# Extensivity in the tangent-intercept rule

## Where the assumption enters

I consider a property $M$ of a binary mixture at fixed temperature $T$ and pressure $P$, differentiable in the amounts $n_1$ and $n_2$. With $n=n_1+n_2$, $x=x_1=n_1/n$ and $x_2=1-x$, I write $M=n\,m(x,n)$, which lets the molar value depend on the size of the sample. The partial molar value $m_i$ is $\partial M/\partial n_i$ with the other amount held fixed. Since $\partial x/\partial n_1=x_2/n$ and $\partial x/\partial n_2=-x_1/n$, the chain rule gives

$$m_i=I_i+\Delta,\qquad \Delta=n\left(\frac{\partial m}{\partial n}\right)_x, \tag{1}$$

$$I_1=m+x_2\left(\frac{\partial m}{\partial x}\right)_n,\qquad I_2=m-x_1\left(\frac{\partial m}{\partial x}\right)_n. \tag{2}$$

$I_1$ and $I_2$ are the intercepts of the tangent to $m(x)$ at $x=1$ and $x=0$. Extensivity enters here: if $M$ is homogeneous of degree one in the amounts, $m$ does not depend on $n$, so $\Delta=0$ and the rule $m_i=I_i$ follows. Without extensivity both intercepts miss by the same $\Delta$. The slope still equals $m_1-m_2$, but the Euler sum becomes $x_1m_1+x_2m_2=m+\Delta$.

## The extensive reference

I take the molar volume of the bulk liquid at pressure $P$ to be

$$v=x_1v_1^*+x_2v_2^*+x_1x_2\,[A+B(x_1-x_2)],$$

where stars mark the pure liquids. The rule gives

$$v_1=v_1^*+x_2^2\,[A+B(3x_1-x_2)],\qquad v_2=v_2^*+x_1^2\,[A+B(x_1-3x_2)].$$

The partial excess volumes at infinite dilution are therefore $A-B$ for component 1 and $A+B$ for component 2. With primes for derivatives in $x$, I have $v_1'=x_2v''$ and $v''=6B-2A-12Bx$. For $B<0$ and $|A|<3|B|$, $v_1$ has a minimum at the inflection point of $v$,

$$x_0=\frac12-\frac{A}{6B}.$$

## Dropping extensivity

I now make the sample a spherical drop of radius $r$, free of gravity and evaporation, with $P$ the pressure outside. I assume a sharp surface that carries no excess of either component. I also assume that the surface tension $\gamma$ and the isothermal compressibility $\kappa$ are independent of composition, pressure and size. By the Young–Laplace law the inner pressure exceeds $P$ by $2\gamma/r$, so the volume obeys

$$V=nv\,e^{-2\gamma\kappa/r},\qquad V=\tfrac43\pi r^3. \tag{3}$$

From here on $M=V$. I define the uncompressed radius $r_0$ by $nv=\tfrac43\pi r_0^3$ and work to first order in $\varepsilon=2\gamma\kappa/r_0\ll1$. Because $r=r_0[1+O(\varepsilon)]$, equation (3) gives

$$m=v\,(1-\varepsilon).$$

Since $\varepsilon\propto(nv)^{-1/3}$, its derivatives are $n\,\partial\varepsilon/\partial n=-\varepsilon/3$ and $\partial\varepsilon/\partial x=-\varepsilon v'/(3v)$. The first of these gives the correction to the rule,

$$\boxed{\Delta=\frac{\varepsilon v}{3}=\frac{2\gamma\kappa v}{3r_0}}. \tag{4}$$

The second gives $\partial m/\partial x=v'(1-2\varepsilon/3)$, and equations (1) and (2) become

$$I_i=v_i\left(1-\frac{2\varepsilon}{3}\right)-\frac{\varepsilon v}{3},\qquad m_i=v_i\left(1-\frac{2\varepsilon}{3}\right). \tag{5}$$

Both partial molar volumes of the drop are thus reduced from their bulk values by the same factor. A tangent drawn through data for drops of equal $n$ underestimates each of them by $\Delta$.

## What happens to the minimum

Differentiating (5) at fixed $n$, I find

$$\frac{\partial m_1}{\partial x}=x_2v''\left(1-\frac{2\varepsilon}{3}\right)+\frac{2\varepsilon\,v_1v'}{9v},$$

$$\frac{\partial I_1}{\partial x}=x_2\left[v''\left(1-\frac{2\varepsilon}{3}\right)+\frac{2\varepsilon\,v'^2}{9v}\right].$$

At $x=x_0+\delta$ the curvature is $v''=-12B\delta$. Setting each derivative to zero gives the first-order displacements of the true minimum and of the minimum read from the intercepts:

$$\delta_{\rm true}=\frac{\varepsilon\,v_1v'}{54B\,x_2v},\qquad \delta_{\rm tan}=\frac{\varepsilon\,v'^2}{54B\,v}, \tag{6}$$

with the right-hand sides evaluated at $x_0$. The intercept $I_1$ has its minimum at the inflection point of $m$, so for $v'\neq0$ the true minimum no longer lies at that point. The ratio $\delta_{\rm tan}/\delta_{\rm true}=x_2v'/v_1$ is independent of the size of the drop at this order.

## Size of the correction

I use a model liquid of the ethanol–water kind at 298 K, with the alcohol as component 1. All its parameters are assumed, and the results belong to the model:

- $v_1^*$ = 58 cm³/mol and $v_2^*$ = 18 cm³/mol;
- $A$ = −5 cm³/mol and $B$ = −2 cm³/mol;
- $\gamma$ = 0.04 N/m and $\kappa$ = 0.5 GPa⁻¹.

In the bulk, $v_1$ falls from 55.00 cm³/mol at infinite dilution to 54.92 cm³/mol at $x_0$ = 0.0833. There $v$ = 21.08 cm³/mol and $v'$ = 36.92 cm³/mol. I fix $n$ for each of two drops by specifying $r_0$ at $x_0$, and evaluate (4) to (6) at that composition.

| Quantity | $r_0$ = 10 nm | $r_0$ = 1 mm |
|---|---|---|
| $\varepsilon$ | 0.00400 | 4.00 × 10⁻⁸ |
| $\Delta$ (cm³/mol) | 0.0281 | 2.81 × 10⁻⁷ |
| $m_1-v_1$ (cm³/mol) | −0.146 | −1.46 × 10⁻⁶ |
| $\delta_{\rm true}$ | −0.00389 | −3.89 × 10⁻⁸ |
| $\delta_{\rm tan}$ | −0.00239 | −2.39 × 10⁻⁸ |

To measure the higher orders I solve (3) numerically for the smaller drop. The resulting $\Delta$ differs from (4) by 0.13 %, and $\delta_{\rm true}$ and $\delta_{\rm tan}$ differ from (6) by 0.69 % and 0.77 %, respectively.

At infinite dilution of the alcohol, with the same $n$, the smaller drop has $\Delta$ = 0.0253 cm³/mol, which is 0.84 % of the magnitude of the bulk partial excess volume $A-B$. At $x_0$ the tangent underestimates the alcohol's partial molar volume by 0.051 % in the smaller drop and by a fraction 5.1 × 10⁻⁹ in the larger. In both drops the minimum moves toward the water-rich side, and to first order the tangent construction recovers 62 % of that displacement.

The mole fraction $x$ runs over the water-rich range in the plot, which compares the alcohol's partial molar volume in the bulk with the first-order results (5) at the fixed $n$ of the smaller drop ($r_0$ = 10 nm at $x_0$). The true value $m_1$ lies below $v_1$ by the fraction $2\varepsilon/3$, and the intercept $I_1$ lies lower by a further $\Delta$. Both offsets change little with composition, so the minima of the drop's curves stay close to the bulk one at $x_0$ = 0.0833.

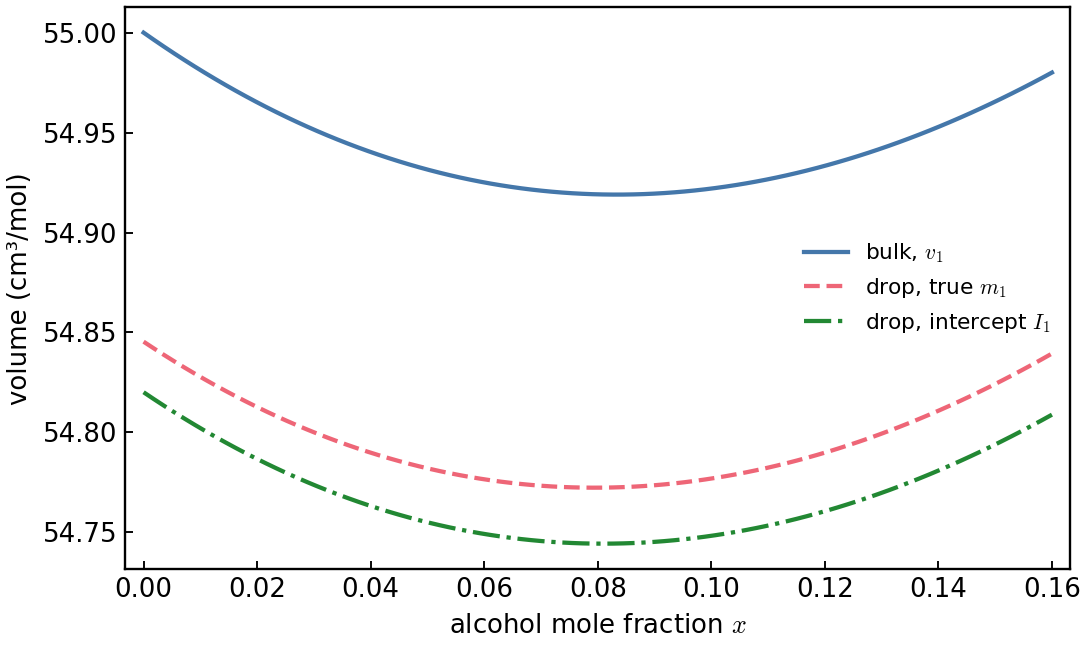

